\section{Release voltage and width of the pull-in hysteresis}

\subsection{Premises and conventions}

A rigid flat plate of area $A$ hangs on a linear spring of constant $k$ above a fixed electrode. The electrode carries a dielectric layer of thickness $t_d$ and relative permittivity $\varepsilon_r$. The displacement $x$ of the plate is counted from its unloaded position towards the electrode. The air gap is $g$ at $x=0$ and $g-x$ at displacement $x$, so the plate touches the dielectric at $x=g$. A voltage of magnitude $V\ge 0$ lies between plate and electrode. The derivation rests on four premises.

\begin{enumerate}
\item The field is uniform and normal to the plate in each layer, and fringing fields are left out. The dielectric is linear and holds no free charge, neither inside nor on its surface.
\item The dielectric is a rigid, flat stop that passes no current. The electrostatic force on the closed plate is the limit $x\to g$ of the force on the open plate.
\item Adhesion acts at $x=g$ alone. It can hold the plate with any force up to $F_a\ge 0$, and $F_a$ does not depend on $V$.
\item Spring force, electrostatic force, adhesion and the reaction of the stop are the static forces. Damping dominates inertia, so that the velocity of the open plate has the sign of the net static force. The voltage changes so slowly that the plate settles at each value of $V$.
\end{enumerate}

The closing voltage $V_C$ is the threshold at which the plate goes into contact when $V$ rises from zero. The release voltage $V_R$ is the threshold below which the closed plate leaves the contact when $V$ falls. The width of the hysteresis is
\begin{equation}
\Delta V = V_C - V_R .
\label{eq:width-def}
\end{equation}

\subsection{Electrostatic force}

Let $Q$ be the magnitude of the charge on the plate. Since the surface of the dielectric holds no free charge, the electric displacement has the same magnitude $Q/A$ in air and in the dielectric. The fields are $Q/(\varepsilon_0 A)$ and $Q/(\varepsilon_0\varepsilon_r A)$. Multiplying each by its layer thickness and adding gives
\begin{equation}
V=\frac{Q}{\varepsilon_0 A}\,(s-x),\qquad
d=\frac{t_d}{\varepsilon_r},\qquad s=g+d .
\label{eq:voltage}
\end{equation}
The dielectric thus enters through its equivalent air thickness $d>0$, and $s$ is the equivalent electrode distance at $x=0$.

The energy density is half the product of field and displacement. Its integral over both layers is
\begin{equation}
W(Q,x)=\frac{Q^2}{2\varepsilon_0 A}\,(s-x).
\label{eq:energy}
\end{equation}
At fixed $Q$ the voltage source does no work, and the mechanical work of the field equals the loss of field energy. The force towards the electrode is therefore
\begin{equation}
F_e=-\left(\frac{\partial W}{\partial x}\right)_{Q}=\frac{Q^2}{2\varepsilon_0 A}.
\label{eq:force-charge}
\end{equation}
This force is set by the charge present at the moment, whether or not a source maintains it. The charge at voltage $V$ follows from Eq.~(\ref{eq:voltage}), and inserting it gives
\begin{equation}
F_e(x,V)=\frac{\varepsilon_0 A V^2}{2(s-x)^2}.
\label{eq:force}
\end{equation}

\subsection{Equilibria of the open plate}

The net force on the open plate, positive towards the electrode, is $N=F_e-kx$. With the abbreviations
\begin{equation}
w=\frac{\varepsilon_0 A V^2}{2k},\qquad h(x)=x(s-x)^2,
\label{eq:abbrev}
\end{equation}
it takes the form
\begin{equation}
N=\frac{k}{(s-x)^2}\,\bigl[w-h(x)\bigr].
\label{eq:net}
\end{equation}
Because $x\le g<s$, the prefactor is positive. The sign of $N$ is the sign of $w-h(x)$, and equilibria are the solutions of $h(x)=w$. The derivative
\begin{equation}
h'(x)=(s-x)(s-3x)
\label{eq:hprime}
\end{equation}
shows that $h$ rises from $h(0)=0$ up to $x=s/3$ and falls between $s/3$ and $s$.

An equilibrium on the rising part is stable: a small shift towards the electrode makes $h>w$ and hence $N<0$, while a small shift away from it makes $h<w$ and hence $N>0$. On the falling part both signs are reversed, and the equilibrium is unstable.

\subsection{Closing voltage}

Whether the turning point $s/3$ lies inside the travel range decides how the plate closes. The condition $s/3<g$ is equivalent to $d<2g$.

\paragraph{Case $d<2g$.} As $V$ rises from zero, the plate follows the stable solution of $h(x)=w$ from $x=0$ to $x=s/3$. There $h$ has its largest value on the travel range,
\begin{equation}
h\!\left(\frac{s}{3}\right)=\frac{4s^3}{27}.
\label{eq:hmax}
\end{equation}
For any larger $w$ the difference $w-h(x)$ is positive at all $x$ between $0$ and $g$, and the plate runs into contact. Setting $w$ equal to the value in Eq.~(\ref{eq:hmax}) gives the pull-in voltage
\begin{equation}
V_C=V_{PI}=\sqrt{\frac{8k(g+d)^3}{27\,\varepsilon_0 A}}\qquad (d<2g).
\label{eq:vpi}
\end{equation}

\paragraph{Case $d\ge 2g$.} Now $s/3\ge g$, and $h$ rises strictly over the whole travel range. For each $w<h(g)$ there is one equilibrium, and it is stable. The plate moves continuously with $V$ and arrives at the dielectric when $w=h(g)=g d^2$. The closing voltage is the voltage of first contact,
\begin{equation}
V_C=V_0=d\,\sqrt{\frac{2kg}{\varepsilon_0 A}}\qquad (d\ge 2g).
\label{eq:v0}
\end{equation}
For $d>2g$ the expression for $V_{PI}$ in Eq.~(\ref{eq:vpi}) belongs to a turning point behind the stop, which the plate does not reach. It is then not a closing voltage.

\subsection{Release voltage}

On the closed plate the spring pulls with the force $kg$ away from the electrode. By Eq.~(\ref{eq:force}) at $x=g$, where $s-x=d$, the electrostatic force is $\varepsilon_0AV^2/(2d^2)$. Adhesion adds at most $F_a$. The contact persists as long as
\begin{equation}
kg\le \frac{\varepsilon_0 A V^2}{2d^2}+F_a .
\label{eq:hold}
\end{equation}
If $F_a\ge kg$, this inequality holds even at $V=0$, and the plate does not release at any voltage. If $F_a<kg$, equality marks the release voltage
\begin{equation}
V_R=d\,\sqrt{\frac{2(kg-F_a)}{\varepsilon_0 A}}
=V_0\sqrt{1-\varphi},\qquad \varphi=\frac{F_a}{kg}<1 .
\label{eq:vr}
\end{equation}
Here $V_0$ stands for the expression in Eq.~(\ref{eq:v0}), whatever the value of $d/g$.

It remains to show that the plate moves away once the contact is lost. Below $V_R$ one has $w<gd^2(1-\varphi)\le h(g)$, so the net force just outside the contact points away from the electrode. For $d<2g$ the function $h$ falls between $s/3$ and $g$, and therefore $h(x)\ge h(g)>w$ on that interval. The plate passes through it and settles at the solution of $h(x)=w$ below $s/3$. For $d\ge 2g$ it settles at the single solution below $g$. Both positions are stable.

For $F_a=0$ and $d<2g$ the landing position at the release threshold has a closed form. The equation $h(x)=gd^2$ has the known root $x=g$, which can be split off:
\begin{equation}
x(s-x)^2-gd^2=(x-g)\bigl[x^2-(g+2d)x+d^2\bigr].
\label{eq:factor}
\end{equation}
Since $h$ rises from zero to a maximum above $gd^2$, one root lies below $s/3$. The root $x=g$ lies between $s/3$ and $s$. The third lies beyond $s$, where $h$ grows without bound from zero. The smaller root of the quadratic factor is thus the landing position,
\begin{equation}
x_1=\frac{g+2d-\sqrt{g(g+4d)}}{2}.
\label{eq:landing}
\end{equation}
At $d=2g$ it becomes $x_1=g$, and the jump on release has shrunk to zero.

\subsection{Ratio of the voltages and width of the hysteresis}

Let $\beta=d/g$. Dividing the square of Eq.~(\ref{eq:v0}) by the square of Eq.~(\ref{eq:vpi}) cancels $k$, $A$ and $\varepsilon_0$:
\begin{equation}
\rho^2=\frac{V_0^2}{V_{PI}^2}
=\frac{27\,g d^2}{4(g+d)^3}
=\frac{27\beta^2}{4(1+\beta)^3}.
\label{eq:ratio}
\end{equation}
For $F_a=0$ and $d<2g$ this is $(V_R/V_{PI})^2$. The distance of $\rho^2$ from one factorises,
\begin{equation}
1-\rho^2=\frac{(2-\beta)^2(1+4\beta)}{4(1+\beta)^3},
\label{eq:gapfactor}
\end{equation}
as expansion of both numerators confirms: each equals $4\beta^3-15\beta^2+12\beta+4$. The right-hand side is positive for $0<\beta<2$ and zero at $\beta=2$. Release without adhesion therefore happens below pull-in for $d<2g$, and the two voltages meet at $d=2g$.

With adhesion included and $F_a<kg$, Eqs.~(\ref{eq:width-def}), (\ref{eq:vpi}), (\ref{eq:v0}) and (\ref{eq:vr}) give the width
\begin{equation}
\Delta V=
\begin{cases}
V_{PI}\left[1-\rho\sqrt{1-\varphi}\,\right], & d<2g,\\[4pt]
V_0\left[1-\sqrt{1-\varphi}\,\right], & d\ge 2g.
\end{cases}
\label{eq:width}
\end{equation}
The two lines agree at $d=2g$, where $\rho=1$ and $V_{PI}=V_0$. For $F_a=0$ the second line is zero: the hysteresis vanishes for all $d\ge 2g$, because the plate closes and opens at the same voltage $V_0$. For $0<F_a<kg$ a positive width remains there, and it stems from adhesion alone.

Two limits for $F_a=0$ follow from Eqs.~(\ref{eq:ratio}) and (\ref{eq:gapfactor}). For $\beta\to 0$ the ratio $\rho$ approaches $(3\sqrt3/2)\,d/g$, so the release voltage goes to zero relative to the pull-in voltage in proportion to $d$. For $\beta\to 2$ from below, Eq.~(\ref{eq:gapfactor}) gives $1-\rho^2\to(2-\beta)^2/12$. With $1-\rho^2=(1-\rho)(1+\rho)$ and $1+\rho\to2$ this becomes
\begin{equation}
\frac{\Delta V}{V_{PI}}\to\frac{(2-\beta)^2}{24},
\label{eq:closing-limit}
\end{equation}
to leading order in $2-\beta$. The hysteresis closes quadratically at $d=2g$.

The relative width $\Delta V/V_C$ is plotted against $d/g$ without adhesion and for an assumed adhesion ratio $\varphi=$~0.25. Both curves fall from one as the equivalent air thickness grows. From $d=2g$ on, the curve without adhesion stays at zero, while the other keeps the constant value $1-\sqrt{1-\varphi}=$~0.134.

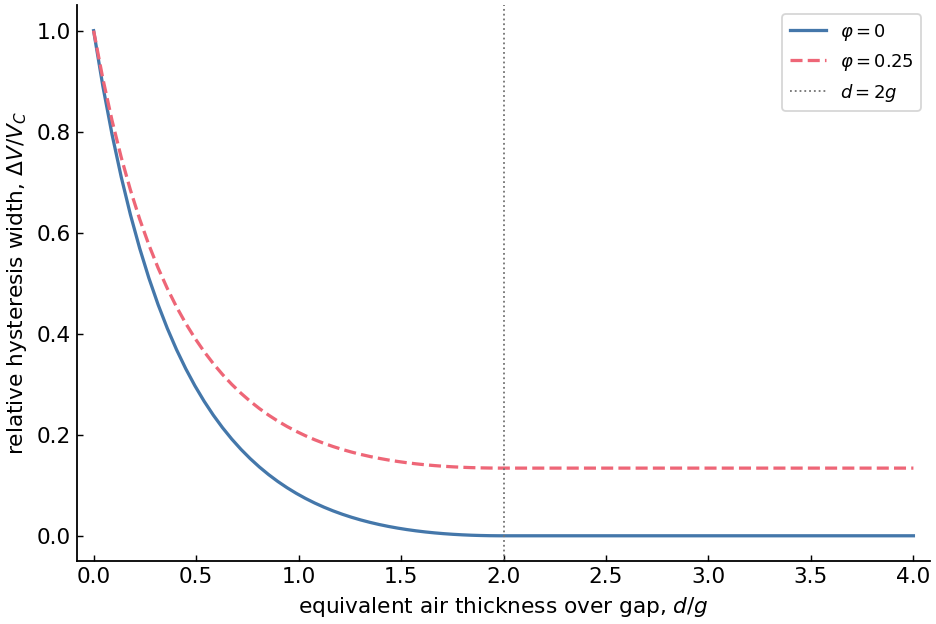

\subsection{Illustration: capacitive switch with a nitride layer}

Consider a model radio-frequency switch whose lower electrode is covered with silicon nitride. A slowly varied control voltage actuates it, and the signal voltage is set to zero. The plate is a square of side 100~$\mu$m, the air gap is $g=$~2~$\mu$m, and the nitride is 200~nm thick. The relative permittivity 7, the spring constant 10~N/m and the adhesion ratio $\varphi=$~0.25 are assumed parameters. The voltages below are those of this model.

The equivalent air thickness is $d=t_d/\varepsilon_r=$~28.6~nm. It is smaller than $2g$, so the first line of Eq.~(\ref{eq:width}) applies. The plate loses its stable equilibrium at $x=(g+d)/3=$~0.676~$\mu$m, and Eq.~(\ref{eq:vpi}) gives
\begin{equation}
V_{PI}=\text{16.7~V}.
\end{equation}
Without adhesion the plate would release at $V_0=$~0.607~V, which corresponds to $\rho=$~0.0363. With the assumed adhesion, Eqs.~(\ref{eq:vr}) and (\ref{eq:width}) give
\begin{equation}
V_R=\text{0.526~V},\qquad
\Delta V=\text{16.2~V}.
\end{equation}

For the same gap and permittivity, the condition $d=2g$ requires a nitride thickness $t_d=2\varepsilon_r g=$~28~$\mu$m. The closing voltage would then be 85.0~V. The hysteresis would be zero for $F_a=0$ and 11.4~V wide for the assumed adhesion ratio.